Appendix: Geometric coupling factors for intersubband absorption

1. Premises and conventions

(P1) The wells lie in a lossless, non-magnetic medium of real refractive index n_r, the same for wells, barriers and substrate.

(P2) Each well is a sheet of vanishing thickness. Beyond the background response it carries a polarization along the growth axis z and none in the plane.

(P3) The light is a plane wave, p-polarized, travelling in the xz plane at the internal angle θ to the z axis, with 0 < θ < 90°.

(P4) Absorption is weak: results are taken to first order in the sheet response, unless a closed form is given.

Physical fields are the real parts of complex amplitudes times exp(−iωt). The absorbance A is −ln of the surviving power fraction. To first order it equals the absorbed fraction.

The coordinate z is the distance from the upper surface of the semiconductor, counted into the semiconductor. A wave moving towards this surface and its reflection have the magnetic field

H_y = H₀ exp(iqx) [exp(−ik_z z) + r exp(ik_z z)],
q = n_r ω sinθ/c,  k_z = n_r ω cosθ/c,  (1)

where r is the reflection coefficient of H_y. Ampère's law gives E_x = ∂_z H_y/(iω ε₀ n_r²) and E_z = −q H_y/(ω ε₀ n_r²). With E₀ = −H₀/(ε₀ c n_r), these become

E_x = E₀ cosθ exp(iqx) u,  u = exp(−ik_z z) − r exp(ik_z z),
E_z = E₀ sinθ exp(iqx) v,  v = exp(−ik_z z) + r exp(ik_z z).  (2)

The two waves enter u with opposite signs and v with equal signs. A surface that cancels the in-plane field therefore doubles the normal one.

2. Power absorbed by one well

Let P_z be the extra polarization of the well and p its integral over the thickness. The z component of Ampère's law, ∂_x H_y = −iω D_z, and the continuity of H_y across a thin sheet without in-plane current make D_z the same inside and on both sides. Let E_z = D_z/(ε₀ n_r²) denote the field just outside. The field inside is then

e_z = E_z − P_z/(ε₀ n_r²).  (3)

The sheet conductivity σ is defined with respect to the outside field, −iωp = σ E_z. The mean power absorbed per area is

½ Re ∫ (−iωP_z)* e_z dz = ½ Re[(−iωp)* E_z] − ½ Re ∫ iω |P_z|²/(ε₀ n_r²) dz.

The last integral is purely imaginary and drops out. Hence

W = ½ Re σ |E_z|².  (4)

The geometry-free strength of the well is defined as

α₂D = Re σ/(ε₀ c n_r).  (5)

3. One pass, and Brewster incidence

A single wave of amplitude E₀ has the intensity ½ ε₀ c n_r |E₀|². The power crossing unit area of the layer plane is this intensity times cosθ. The normal field is E₀ sinθ. Dividing (4) by the crossing power gives

A₁ = ½ Re σ |E₀|² sin²θ / (½ ε₀ c n_r |E₀|² cosθ) = α₂D sin²θ/cosθ.  (6)

The factor sin²θ is the share of the squared field along z. The factor 1/cosθ arises because an oblique beam spreads its power over a larger area of the layer.

Now let the wave enter from air at the Brewster angle θ_B, with tanθ_B = n_r. Then sinθ_B = n_r/√(1 + n_r²), and Snell's law gives

sinθ = sinθ_B/n_r = 1/√(1 + n_r²),  cosθ = n_r/√(1 + n_r²).  (7)

Inserting (7) into (6),

A_B = α₂D [1/(1 + n_r²)] [√(1 + n_r²)/n_r] = α₂D/[n_r √(1 + n_r²)].  (8)

By Brewster's law no p-polarized power is reflected on entry, so (8) also refers to the power incident from air. Inside, tanθ = 1/n_r, which is the Brewster angle for leaving into air through a parallel face. The beam therefore crosses the wells once.

4. Reflection from a perfect metal

Let a perfect conductor cover the surface z = 0. Its boundary condition E_x = 0 requires u = 0 there, so r = 1. Equation (2) becomes

E_x = −2i E₀ cosθ sin(k_z z) exp(iqx),
E_z = 2 E₀ sinθ cos(k_z z) exp(iqx).  (9)

A well at distance z thus sees |E_z|² = 4 |E₀|² sin²θ cos²(k_z z). Dividing (4) by the power that arrives once in the incident wave gives the absorbance per reflection,

A_M(z) = 4 α₂D (sin²θ/cosθ) cos²(n_r ω z cosθ/c).  (10)

If the downward and upward passes did not interfere, their absorbances would add to 2A₁. At z = 0 equation (10) gives 4A₁, twice that sum. Averaged over a period of the standing wave, cos² is ½ and (10) returns 2A₁. Interference therefore redistributes the absorption along z, and the gain belongs to wells near the antinodes of E_z, the first of which lies at the metal.

Since cos²x = 1 − sin²x ≥ 1 − x², a well at depth z keeps at least the fraction 1 − (k_z z)² of the full factor 4.

5. The same factors from boundary conditions

The factors 1 and 4 also follow without equation (4). Integrate the y component of Faraday's law, ∂_z E_x − ∂_x E_z = iωB_y, across the sheet, with the inside field (3) in place of E_z. As the thickness vanishes, only the term with P_z survives. The value of E_x on the larger-z side minus that on the smaller-z side is

ΔE_x = −iq p/(ε₀ n_r²) = q σ E_z/(ω ε₀ n_r²) = [σ/(ε₀ c n_r)] sinθ E_z,

where p = iσE_z/ω was used. In the notation of (2),

Δu = a v,  Δv = 0,  a = [σ/(ε₀ c n_r)] sin²θ/cosθ,  Re a = A₁.  (11)

Sheet in the open medium. Let t be the transmitted amplitude of H_y. Continuity of v gives 1 + r = t, and the jump of u gives (1 − r) − t = a t. The solution is t = 1/(1 + a/2) and r = −(a/2)/(1 + a/2), so the absorbed fraction is

1 − |t|² − |r|² = Re a/|1 + a/2|².  (12)

Sheet at the metal. Between the metal and the sheet u = 0, hence on the larger-z side 1 − r = a(1 + r). This gives

r = (1 − a)/(1 + a),  1 − |r|² = 4 Re a/|1 + a|².  (13)

To first order (12) is A₁ and (13) is 4A₁, in agreement with (6) and (10). For real a between 0 and 1, equation (13) gives the absorbance −ln r² = 4 artanh a = 4a(1 + a²/3 + …). Its first correction is of relative order a².

6. Reflection from a bare surface

Replace the metal by air and let n_r sinθ > 1. In the air, z < 0, the field varies as exp(κz) with κ = (ω/c)√(n_r² sin²θ − 1). Continuity of H_y and of E_x at z = 0 gives

−ik_z(1 − r)/n_r² = κ(1 + r),

so that

r = (1 − iτ)/(1 + iτ) = exp(−2iδ),
τ = n_r² κ/k_z = n_r √(n_r² sin²θ − 1)/cosθ,  δ = arctan τ.  (14)

The reflection is total, |r| = 1. From (2), |v|² = 4 cos²(k_z z − δ), and the absorbance per reflection is

A_S(z) = 4 α₂D (sin²θ/cosθ) cos²(k_z z − δ).  (15)

At z = 0 the cosine squared is 1/(1 + τ²). The metal thus raises the coupling of a well at the surface by the factor 1 + τ².

7. Several wells and several reflections

Let N equal wells sit at distances z̄ + mp_w, where z̄ is the mean depth, p_w the period, and m runs in unit steps from −(N − 1)/2 to (N − 1)/2. To first order each well absorbs in the unperturbed field, so the absorbances add. Write cos²x = ½(1 + cos 2x). The sum of cos(2k_z p_w m) over m is the geometric sum sin(Nk_z p_w)/sin(k_z p_w), and the sine terms cancel in pairs. The mean of cos² over the wells under metal is therefore

G = ½ [1 + S cos(2k_z z̄)],  S = sin(Nk_z p_w)/[N sin(k_z p_w)].  (16)

Under a bare surface, cos(2k_z z̄) is replaced by cos(2k_z z̄ − 2δ), which defines G_S. The stack under metal has

A_stack = 4 N α₂D (sin²θ/cosθ) G.  (17)

Now let the light zigzag in a slab of thickness D, with metal above the wells and a bare lower face on which n_r sinθ > 1. Between two hits on the metal the beam crosses the slab twice and advances by 2D tanθ. A length L, taken as a whole multiple of this advance, contains

M = L/(2D tanθ)  (18)

hits. By (14), the lower face reflects without loss. The beam is assumed wide compared with the wavelength in the medium and with the depth of the wells, and its successive footprints on the metal are assumed separate. The surviving fractions then multiply and the absorbances add:

A_total = M A_stack = 2 (L/D) sinθ · N α₂D G.  (19)

A beam at normal incidence on an end facet keeps its direction. The internal angle θ then equals the angle between the facet and the layer plane.

8. Illustration: THz Ge/SiGe wells under metal

The frequency is 3 THz and the internal angle 45°. The index of the whole medium is modelled as the square root of the static dielectric constant of Ge, 16.2 at 300 K (compiled value, Ioffe Institute), which gives n_r = 4.02. The model stack has an assumed N = 5 wells with an assumed period of 40 nm, the first at an assumed 100 nm below the metal. The deepest well lies at 260 nm, less than one fiftieth of the wavelength in the medium, 24.8 µm.

For the well strength, take n_s oscillators per area with mass m, damping rate γ and resonance ω₀, driven by the outside field. Their equation of motion gives

σ = (n_s e²/m) (−iω)/(ω₀² − ω² − iγω).

At ω = ω₀ this is real and equals n_s e²/(mγ). Re σ falls to half its peak where |ω₀² − ω²| = γω. The two positive roots differ by γ, so ħγ is the full width at half maximum. With assumed values n_s = 5 × 10¹⁰ cm⁻², m = 0.1 electron masses and ħγ = 2 meV, and with the light on resonance, equation (5) gives

α₂D = n_s e²/(mγ ε₀ c n_r) = 0.00434.

Equation (16) gives G = 0.9989. The slab has an assumed thickness D = 0.5 mm and an assumed length L = 5 mm, so M = 5. The geometries compare as follows, where C is the absorbance of the stack divided by Nα₂D.

Geometry | C | Absorbance of the stack
Brewster incidence, one pass | 0.0599 | 0.00130
45°, one pass | 0.707 | 0.0153
45°, incoherent double pass | 1.41 | 0.0307
45°, one reflection, bare surface | 0.0274 | 5.94 × 10⁻⁴
45°, one reflection, metal | 2.83 | 0.0613
45°, all reflections, metal | 14.1 | 0.307

One reflection under metal couples 47.2 times as strongly as a Brewster pass and 103 times as strongly as a reflection from the bare surface.

Equations (10) and (15) give the absorbance per reflection of a single well at depth z, plotted here in units of α₂D for 3 THz, an internal angle of 45° and n_r = 4.02. Both curves swing between zero and twice the incoherent double pass, but the metal puts a maximum at the surface, where the model stack lies, while the bare surface has its first maximum only at a depth of 8.41 µm.

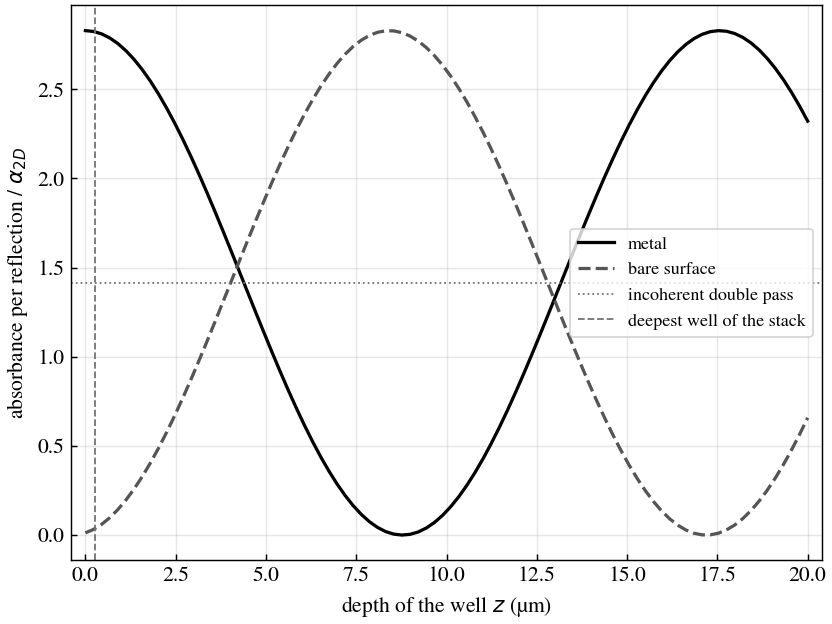

The first-order value for one metal reflection can be checked by carrying u and v through the whole stack. Start from u = 0, v = 1 at the metal. A free distance d with φ = k_z d changes u into u cosφ − iv sinφ and v into v cosφ − iu sinφ, as (2) shows, and each well adds av to u by (11). Below the deepest well the reflected fraction is |v − u|²/|v + u|². Its negative logarithm is 0.06131, against 0.06131 from (17), an agreement within one part in a thousand.

After all M reflections the fraction exp(−A_total) = 0.736 of the power that entered the model slab remains in the beam, before it meets the exit facet.